EDIIS energy and its identity with ADIIS in restricted Hartree–Fock theory

1. PREMISES AND CONVENTIONS

An SCF run at fixed geometry and in a fixed real basis has stored m density matrices D_1, …, D_m for N electrons in closed shells. EDIIS (energy DIIS) and ADIIS (augmented Roothaan–Hall energy DIIS) are two rules for mixing them; DIIS stands for direct inversion in the iterative subspace.

D is the total density matrix, D = 2CCᵀ, where the columns of C hold the occupied orbitals and CᵀSC = 1 with the overlap matrix S. Hence each stored matrix is symmetric and obeys D_i S D_i = 2D_i and Tr SD_i = N.

With the one-electron matrix h and two-electron integrals (μν|λσ) in charge-cloud order,

G(D)_μν = Σ_λσ D_λσ [(μν|λσ) − ½(μλ|νσ)]   (1)

E(D) = Tr hD + ½ Tr D G(D)   (2)

F(D) = h + G(D)   (3)

Formula (2) defines E for every symmetric D, whether or not D belongs to a determinant. The nuclear repulsion is left out. Write E_i = E(D_i), F_i = F(D_i), G_i = G(D_i), and

D(c) = Σ_i c_i D_i, with Σ_i c_i = 1   (4)

K_ij = Tr (D_i − D_j)(F_i − F_j)   (5)

The coefficients are real. The minimisations in EDIIS and ADIIS add the condition c_i ≥ 0, which the identities below do not need.

2. RESULTS

Result A. The Fock matrix of the mixture is the mixture of the Fock matrices:

F(D(c)) = Σ_i c_i F_i   (6)

Result B. The EDIIS energy is the Hartree–Fock energy functional at the mixed density:

E(D(c)) = Σ_i c_i E_i − ¼ Σ_ij c_i c_j K_ij   (7)

Result C. For a reference density D_n among the stored ones, let the ADIIS function be

A_n(c) = E_n + Σ_i c_i Tr (D_i − D_n)F_n + ½ Σ_ij c_i c_j Tr (D_i − D_n)(F_j − F_n)   (8)

Then A_n(c) = E(D(c)) for every n and every c with Σ_i c_i = 1.

Result D. Let E(D) now be any differentiable energy and F(D) its symmetric gradient, so that dE = Tr F dD. Let Q(c) denote the right side of (7), and A_n(c) the right side of (8), formed with these E_i and F_i. Then

Q(c) − A_n(c) = Σ_i c_i ε_i   (9)

ε_i = E_i − E_n − ½ Tr (D_i − D_n)(F_i + F_n)   (10)

The two functions agree for all c with Σ_i c_i = 1 if and only if every ε_i is zero.

Note on factors. In terms of P = D/2, the density matrix of one spin, the factor ¼ in (7) becomes ½, the linear term of (8) acquires a factor 2, and the factor ½ of its quadratic term becomes 1. This follows by inserting D = 2P with F unchanged.

3. PROOFS

Step 1: G is linear and symmetric. Linearity in D is visible in (1). For symmetric matrices A and B,

Tr A G(B) = Σ_μνλσ A_μν B_λσ [(μν|λσ) − ½(μλ|νσ)].

Exchange the names μ ↔ λ and ν ↔ σ. The bracket becomes (λσ|μν) − ½(λμ|σν). For real basis functions (λσ|μν) = (μν|λσ) and (λμ|σν) = (μλ|νσ), so the bracket is unchanged while A and B have traded places. Therefore

Tr A G(B) = Tr B G(A)   (11)

Step 2: proof of A. By linearity G(D(c)) = Σ_i c_i G_i. Since Σ_i c_i = 1, h = Σ_i c_i h. Adding the two gives (6).

Step 3: proof of B. Put B_ij = Tr D_i G_j, which is symmetric in i and j by (11). Inserting (4) into (2) gives

E(D(c)) = Σ_i c_i Tr hD_i + ½ Σ_ij c_i c_j B_ij,

while the weighted mean of the stored energies is

Σ_i c_i E_i = Σ_i c_i Tr hD_i + ½ Σ_i c_i B_ii.

Subtract the first from the second:

Σ_i c_i E_i − E(D(c)) = ½ [Σ_i c_i B_ii − Σ_ij c_i c_j B_ij]   (12)

Because the coefficients sum to one, Σ_i c_i B_ii = ½ Σ_ij c_i c_j (B_ii + B_jj). The right side of (12) is then

¼ Σ_ij c_i c_j (B_ii + B_jj − 2B_ij).

The bracket is Tr (D_i − D_j)(G_i − G_j), again by the symmetry of B. In the difference F_i − F_j the matrix h cancels, so G_i − G_j = F_i − F_j and the bracket equals K_ij. This is (7).

Step 4: proof of C. For a symmetric displacement X, linearity and (11) give

E(D_n + X) = E_n + Tr hX + ½ Tr D_n G(X) + ½ Tr X G_n + ½ Tr X G(X)
= E_n + Tr F_n X + ½ Tr X G(X)   (13)

The series ends at second order because E is quadratic in D. The linear term also shows that F is the gradient of E.

Choose X = D(c) − D_n. Since Σ_i c_i = 1, X = Σ_i c_i (D_i − D_n). By linearity G(X) = Σ_j c_j (G_j − G_n) = Σ_j c_j (F_j − F_n). Inserting both into (13) turns its right side into (8), and its left side is E(D(c)). This proves C.

Consequences. On the set Σ_i c_i = 1, c_i ≥ 0, the EDIIS and ADIIS functions have the same values and hence the same minimisers, and the choice of reference n has no influence. The identity belongs to the plane Σ_i c_i = 1. At c = 0, which lies off this plane, the right side of (7) is 0 and that of (8) is E_n. Derivatives of the two expressions must therefore be compared along directions that preserve the sum of the coefficients.

Step 5: the mixture as a density matrix. The trace condition survives mixing, Tr SD(c) = Σ_i c_i N = N. For the idempotency condition, expand

½ Σ_ij c_i c_j (D_i − D_j)S(D_i − D_j) = Σ_i c_i D_i S D_i − D(c) S D(c).

With D_i S D_i = 2D_i this reads

2D(c) − D(c) S D(c) = ½ Σ_ij c_i c_j (D_i − D_j)S(D_i − D_j)   (14)

Let all c_i be positive and let at least two stored matrices differ. S is positive definite, so each term on the right is positive semidefinite and at least one is nonzero. The sum is then nonzero, and D(c) is not the density matrix of a closed-shell determinant. E(D(c)) is the value of the functional (2) there. A new determinant follows by diagonalising F(D(c)), which (6) supplies from stored matrices, and filling the lowest orbitals.

Step 6: proof of D. Write Δ_i = D_i − D_n and Φ_i = F_i − F_n. Then D_i − D_j = Δ_i − Δ_j and F_i − F_j = Φ_i − Φ_j, so that

Σ_ij c_i c_j K_ij = 2 Σ_i c_i Tr Δ_iΦ_i − 2 Σ_ij c_i c_j Tr Δ_iΦ_j.

Here Σ_j c_j = 1 was used in the first term, and the names i and j were exchanged in one of the two cross terms. Hence

Q(c) = Σ_i c_i E_i − ½ Σ_i c_i Tr Δ_iΦ_i + ½ Σ_ij c_i c_j Tr Δ_iΦ_j,

A_n(c) = E_n + Σ_i c_i Tr Δ_iF_n + ½ Σ_ij c_i c_j Tr Δ_iΦ_j.

The double sums cancel in the difference, which leaves

Q(c) − A_n(c) = Σ_i c_i [E_i − E_n − Tr Δ_iF_n − ½ Tr Δ_i(F_i − F_n)].

Joining the last two terms gives (9) with (10). If every ε_i is zero, the functions agree. Conversely, setting c_k = 1 and all other coefficients to zero gives the difference ε_k, so agreement for all c forces every ε_k to vanish.

4. MEANING OF ε FOR EXCHANGE–CORRELATION TERMS

Let g(t) = E(D_n + tΔ_i) for 0 ≤ t ≤ 1, and let g have a continuous third derivative. Since g′(t) = Tr F(D_n + tΔ_i)Δ_i, equation (10) reads

ε_i = g(1) − g(0) − ½[g′(0) + g′(1)].

This is the error of the trapezoidal rule for the integral of g′. Two integrations by parts give

∫₀¹ t(1 − t) g‴(t) dt = g′(0) + g′(1) − 2[g(1) − g(0)],

and therefore

ε_i = −½ ∫₀¹ t(1 − t) g‴(t) dt   (15)

If F is affine in D, as in Hartree–Fock theory, g is quadratic, g‴ = 0 and ε_i = 0. In a Kohn–Sham energy the one-electron and Coulomb terms drop out of (15) for the same reason, and what remains comes from the exchange–correlation term. A difference between Q and A_n thus requires an exchange–correlation potential that is not affine in D.

Such a potential is necessary but not sufficient for a difference. If g‴ changes sign under t → 1 − t, the integral (15) vanishes. A term that does produce a difference is the model term κn³, with n = D_11 and κ ≠ 0. For a change δ of n between D_n and D_i, g‴ = 6κδ³, and since ∫₀¹ t(1 − t) dt = 1/6,

ε_i = −½ κδ³   (16)

When the ε_i do not vanish, the two functions keep different data. Q takes the value E_k at each stored density, because all products c_i c_j with i ≠ j are zero there, whereas A_n takes the value E_k − ε_k. At D_n, in the direction of D_i, A_n has the slope Tr Δ_iF_n of the energy, whereas Q has the slope Tr Δ_iF_n + ε_i.

5. TWO STORED DENSITIES

Let m = 2, c_2 = c and c_1 = 1 − c. The terms ij = 12 and 21 of (7) are equal, so

E(c) = (1 − c)E_1 + cE_2 − ½ c(1 − c)K_12   (17)

The derivative is E_2 − E_1 − ½(1 − 2c)K_12, and the second derivative is K_12. For K_12 > 0 the minimum lies at

c = ½ − (E_2 − E_1)/K_12   (18)

provided that this value falls between 0 and 1. The ADIIS function about D_2 is

A_2 = E_2 + c_1 Tr (D_1 − D_2)F_2 + ½ c_1² K_12   (19)

with its minimum at c_1 = −Tr (D_1 − D_2)F_2 / K_12. By Result C this must equal 1 minus the value (18).

6. NUMERICAL ILLUSTRATION: SILANE WITH ONE STRETCHED BOND

Model. In SiH₄ one Si–H bond is stretched. The electrons of the other bonds and of the silicon core are held in a fixed density D_f, and the two electrons of the stretched bond occupy a space of two orthonormal functions: a, a silicon hybrid, and b, a hydrogen function. By (13),

E(D_f + D) = E(D_f) + Tr F(D_f)D + ½ Tr D G(D),

so the active pair has an energy of the form (2) with h replaced by F(D_f). The constant E(D_f) is omitted.

All parameters are assumed model values. The one-electron elements are h_a = −11 eV, h_b = −16 eV and h_ab = −t with t = 1 eV. The nonzero two-electron integrals are (aa|aa) = U_a = 8 eV, (bb|bb) = U_b = 12 eV and (aa|bb) = V = 3 eV.

A symmetric D with trace 2 has the elements D_aa = 1 + x, D_bb = 1 − x and D_ab = y. Equation (1) gives

G_aa = ½U_a(1 + x) + V(1 − x)
G_bb = ½U_b(1 − x) + V(1 + x)
G_ab = −½V y

With Δ = F_aa − F_bb and R = √(Δ² + 4F_ab²), double occupation of the lower eigenvector of F gives x = −Δ/R and y = −2F_ab/R.

Two iterates. D_1 comes from diagonalising the one-electron matrix alone, and D_2 from diagonalising F_1:

D_1: x = −0.928, y = 0.371, E_1 = −21.011 eV
D_2: x = 0.223, y = 0.975, E_2 = −21.604 eV

The sign of x changes: the electron pair moves from the hydrogen side to the silicon side of the bond.

EDIIS. Equation (5) gives K_12 = 4.216 eV, which is positive. Equation (18) then gives c = 0.6408 as the weight of D_2, and (17) gives the energy −21.876 eV. Inserting the mixed matrix, with x = −0.190 and y = 0.758, directly into (2) gives −21.876 eV. This lies below both E_1 and E_2.

Step 3 is illustrated here for the two iterates: the energy (17) of the mixed density and the weighted mean (1 − c)E_1 + cE_2 are plotted against the weight c of D_2, with E_1 = −21.011 eV, E_2 = −21.604 eV and K_12 = 4.216 eV held fixed. The two curves meet at the stored densities, and between them the mixed density lies lower by ½c(1 − c)K_12. This gap gives the energy a minimum inside the interval, at the marked weight c = 0.6408.

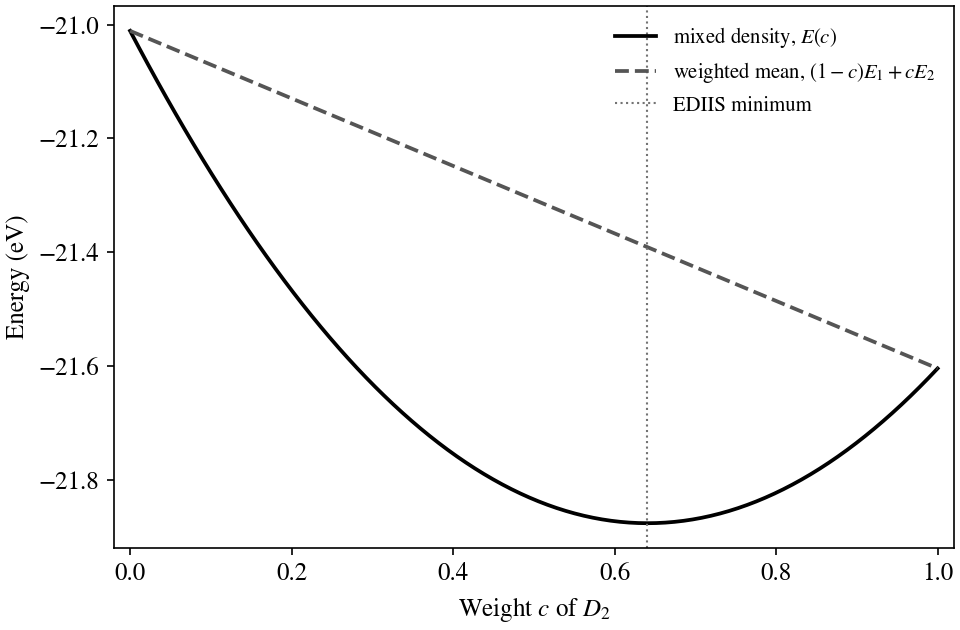

ADIIS. About D_2 the slope is Tr (D_1 − D_2)F_2 = −1.514 eV. The weight of D_1 is therefore 0.3592, which is 1 − c, and (19) gives −21.876 eV, the same energy.

Next determinant. The mixed matrix has the occupation numbers 1 ± √(x² + y²), here 1.78 and 0.218, so it is not a determinant, in accord with (14). Diagonalising the mixed Fock matrix (1 − c)F_1 + cF_2 gives a new determinant of energy −22.910 eV. Diagonalising F_2 without mixing gives −22.583 eV. In this model the mixed step reaches the lower energy, and EDIIS and ADIIS prescribe the same step.